Lecturer: These values were made for the exercise and rounded as data are. They stand for the rotation of the methyl groups of 2-butyne about the molecular axis, per mole of methyl groups:

temperature T = (20.00 ± 0.05) K
energy U = (54.2 ± 0.3) J/mol
heat capacity C = (4.88 ± 0.03) J/(mol K)

The errors are independent standard deviations, and the energy is counted from the nonrotating state. Find the moment of inertia I of one methyl group and the fraction f of groups whose three protons have total spin 3/2.

Student: Equipartition gives U = RT/2 and C = R/2 for a free rotor. Neither contains I, so what is there to invert?

Lecturer: Form u = U/(RT) and c = C/R. You get u = 0.3259 and c = 0.5869, and the information sits in their differences from 1/2. Our model is two identical rigid tops on a common axis that is fixed in space, with no potential energy. Whatever we infer belongs to this model and these data, not to the real molecule. The Hamiltonian is a sum of two one-top terms, each with eigenfunctions exp(imφ) and levels ħ²m²/(2I), where m is any integer.

Student: Internal rotation is the twist of one group against the other. Shouldn't a reduced moment appear?

Lecturer: In terms of the mean angle and the twist φ₁ − φ₂, the same kinetic energy has moments 2I and I/2. We keep φ₁ and φ₂ because each has its own period 2π, and we can quote I/2 at the end.

Student: And the spin? It isn't in the Hamiltonian.

Lecturer: It selects m. A turn by 2π/3 permutes three protons cyclically. That permutation is even, so the total wave function must stay unchanged, and the spin factor has to cancel the phase exp(2πim/3). The four states of spin 3/2 are unchanged by the permutation and go with m = 3n, n being any integer. Call them species A. The four states of spin 1/2 form two pairs, which go with m = 3n + 1 and m = 3n − 1. Call them species E. Our last premise is that each species is in thermal equilibrium but the two do not interconvert, so f stays fixed when T changes.

Student: Then I would replace each sum over levels by an integral and add Euler–Maclaurin corrections.

Lecturer: First transform the sum without approximating it, and we can see what your method keeps. For λ > 0 define G(a) = Σₙ exp[−π(n + a)²/λ²], summed over all integers. It is smooth and has period 1 in a, so it equals its Fourier series. In the integral for the kth coefficient the shifted unit intervals join into the whole real line:

∫ exp(−πx²/λ²) exp(−2πikx) dx = λ exp(−πk²λ²).

Pairing k with −k gives the Poisson summation formula for a Gaussian,

G(a) = λ[1 + 2 Σₖ cos(2πka) exp(−πk²λ²)].   (1)

Here and below Σₖ runs over k ≥ 1. Now take a mass M on a ring of circumference L, with levels h²n²/(2ML²). With the thermal wavelength Λ = h/√(2πM kB T), where kB is Boltzmann's constant, and λ = L/Λ, its partition function is G(0):

q(ring) = λ[1 + 2 Σₖ exp(−πk²λ²)].   (2)

A box of length L has levels h²n²/(8ML²) with n ≥ 1. So put 2λ in place of λ, remove the n = 0 term and halve the rest:

q(box) = λ − 1/2 + 2λ Σₖ exp(−4πk²λ²).   (3)

Student: Euler–Maclaurin gives me λ from the integral and −1/2 from the end point. Surely its higher terms build up your last sum.

Lecturer: Those terms contain the odd derivatives of the Gaussian at n = 0 and at infinity. They vanish at zero because the Gaussian is even, and at infinity because it decays. The series therefore stops at −1/2. The last sum in (3) falls faster than any power of 1/λ, so no such power series can contain it. At λ = 1/2 your result is zero, whereas the level sum and (3) both give 0.0432.

Student: What do the missing terms count?

Lecturer: Periodic orbits. A particle covering a distance ℓ at constant speed in the time τ = ħ/(kB T) has the action Mℓ²/(2τ), which is ħ times πℓ²/Λ². Put ℓ = kL, for k laps of the ring, and you have the exponent in (2). Put ℓ = 2kL, for k round trips between the walls, and you have the exponent in (3).

Student: Then I have a rival explanation. Suppose each group is trapped between hard walls 2π/3 apart. The excess of c over 1/2 could come from the −1/2 in (3), with no orbits needed.

Lecturer: The heat capacity tests that regardless of the energy zero. Since λ is proportional to √T, we have u = (λ/2) d ln q/dλ and c = u + (λ/2) du/dλ. With q = λ − 1/2 and λ > 1/2,

u = λ/(2λ − 1),   c = 9/16 − (1/4)[1/(2λ − 1) − 1/2]².

This c cannot exceed 9/16, which it reaches at λ = 3/2. Keeping the orbit terms and maximising numerically over 1/2 ≤ λ ≤ 4 gives 0.5625 as well. Our c lies 6.8 standard deviations above that maximum.

Student: All right, no walls. But a ring has no end points, so Euler–Maclaurin gives q = λ and I am back at u = c = 1/2.

Lecturer: Which shows that all the dependence of u and c on I comes from the orbit terms. Write m = 3(n + a), with a = 0 for A and a = ±1/3 for E. The Boltzmann factor then has the form used in G, with

s = πλ² = 2π²I kB T/(9ħ²).

This is the λ of a ring with M replaced by I and L by the angle 2π/3. Apart from constant spin degeneracies, which drop out of u and c, equation (1) gives each species q = √(s/π) θ(s), where

θA = 1 + 2 exp(−s) + 2 exp(−4s) + 2 exp(−9s) + …,
θE = 1 − exp(−s) − exp(−4s) + 2 exp(−9s) − ….   (4)

Let a prime mean d/ds at fixed f. Because s is proportional to T, species A has

uA = 1/2 + s(ln θA)′,   cA = uA + s uA′,   (5)

and likewise for E. The mixture has

u = f uA + (1 − f)uE,   c = f cA + (1 − f)cE.   (6)

These are two equations for s and f.

Student: Transcendental ones. Can I see a solution before I start searching for a root?

Lecturer: Work to first order in exp(−s). Then ln θA ≈ 2 exp(−s) and ln θE ≈ −exp(−s), so

u ≈ 1/2 − (3f − 1)s exp(−s),
c ≈ 1/2 + (3f − 1)s(s − 2) exp(−s).   (7)

For f ≠ 1/3 the ratio of the two deviations removes both f and the exponential:

s ≈ 2 + (c − 1/2)/(1/2 − u).

The data give s ≈ 2.50, and the first line of (7) then gives f ≈ 0.62.

Student: At that s the second orbit carries the factor exp(−4s) = 4.6 × 10⁻⁵. I would stop here.

Lecturer: You also dropped the terms in exp(−2s) when you expanded the logarithms, and the two derivatives in c multiply them by a factor that grows as 4s². Solve (6) without that expansion. The energy equation is linear in f, so for any trial s it requires

f(s) = (uE − u)/(uE − uA),   (8)

with u taken from the data. Inserting this into the second equation of (6) predicts c. With orbits through k = 6 we find:

s = 1:   f = 0.732,   c = 0.108
s = 2:   f = 0.657,   c = 0.354
s = 5/2:   f = 0.690,   c = 0.488
s = 3:   f = 0.772,   c = 0.612
s = 4:   f = 1.151,   c = 0.826

The last row needs f > 1 and is not allowed. The predicted c rises from row to row and passes the datum between s = 5/2 and s = 3. The root in that interval is s = 2.894, with f = 0.750, and so

I = 9ħ²s/(2π² kB T) = 3.20 amu Å².

Stopping at first order would have made I too small by 14 %.

Why does first order give too small a value? The plot shows the predicted c against the trial s, from the full equations (6) and from the first-order equations (7), with f adjusted at each s to keep u = 0.3259. The first-order line lies above the full curve, so it reaches the datum c = 0.5869 already at s = 2.50, while the full curve reaches it only at s = 2.894.

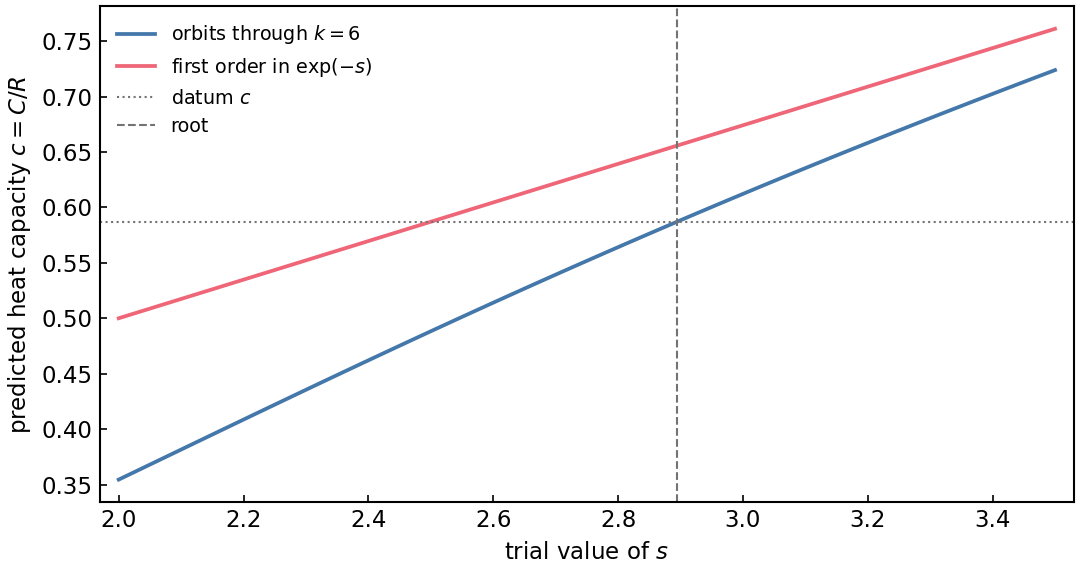

Student: You fitted two parameters to two data. What does the agreement prove?

Lecturer: Summing the Boltzmann factors directly over |m| ≤ 25 with these parameters returns U and C, which checks the transformation. To test the model you need a further datum. It predicts, for instance, C = 1.54 J/(mol K) at 10.0 K, where s is half as large.

Student: And how do I know that the first-order shift matters? It might lie inside the error bar.

Lecturer: Carry the errors through, taking them small enough to linearise. With Δu = uA − uE and Δc = cA − cE, equation (6) gives

δu = u′ δs + Δu δf,   δc = c′ δs + Δc δf.

Define D = u′Δc − c′Δu and solve:

δs = (Δc δu − Δu δc)/D,   δf = (u′ δc − c′ δu)/D.   (9)

By (5) and (6), u′ = (c − u)/s = 0.0902. Equations (4) to (6) also give c′ = 0.170, Δu = −0.458 and Δc = 0.358. Hence D = 0.110. It is not zero, so by the inverse function theorem the solution is locally unique.

Student: The temperature error is simple, at least. I is proportional to s/T, so one per cent in T is one per cent in I.

Lecturer: The temperature enters twice, because you also divided U by it. We have δu = δU/(RT) − u δT/T, δc = δC/R and δI/I = δs/s − δT/T. Substituting into (9),

δI/I = [Δc δU/(RT) − Δu δC/R]/(sD) − [1 + uΔc/(sD)] δT/T,
δf = [u′ δC/R − c′ δU/(RT) + c′u δT/T]/D.   (10)

The bracket multiplying δT/T in the first line is 1.37, not 1. Raising each datum in turn by one standard deviation produces these shifts:

U raised:   δI/I = 0.20 %,   δf = -0.0028
C raised:   δI/I = 0.52 %,   δf = 0.0030
T raised:   δI/I = -0.34 %,   δf = 0.0013

The heat capacity contributes most to the error in I. Since the data errors are independent, the shifts add in quadrature:

I = (3.20 ± 0.02) amu Å²,
f = 0.750 ± 0.004.

The reduced moment for the twist is I/2 = (1.60 ± 0.01) amu Å². The relative error is 0.65 %, so the first-order shift exceeds ten standard deviations.

Student: Both results come from the same three numbers. Are their errors correlated?

Lecturer: For these data they are. Multiply the two shifts in each row and add the three products to get the covariance of δI/I and δf. Dividing by the two standard deviations gives a correlation coefficient of 0.19.

Student: Did f need fitting at all? Four spin states out of eight would give 1/2.

Lecturer: That count omits the rotational weights. If the species did equilibrate, A would have weight 4θA and E would have weight 4θE, so the fraction would be θA/(θA + θE). With our I at 20.00 K that is 0.540. The inferred f is larger by more than ten of its standard deviations, so the model sample holds an excess of species A.

Student: One more objection. At a higher temperature (7) would be more accurate, and I could skip the root search. Why not take the data there?

Lecturer: Differentiate the first-order solution for s, and use (7) for its denominator:

δs/s ≈ [δc + (s − 2)δu]/[(3f − 1)s² exp(−s)].

At fixed errors in u and c, this grows exponentially at large s. Set the temperature error aside and keep the errors in u and c that U and C give us now. At 20.00 K, equation (9) gives a relative error in I of 0.56 %. At 60.0 K, where s is three times as large, the same linearised formula gives 78 %, and the first-order expression gives 79 %. The factor exp(−s) that makes the orbit series converge quickly also multiplies the signal from which I is inferred.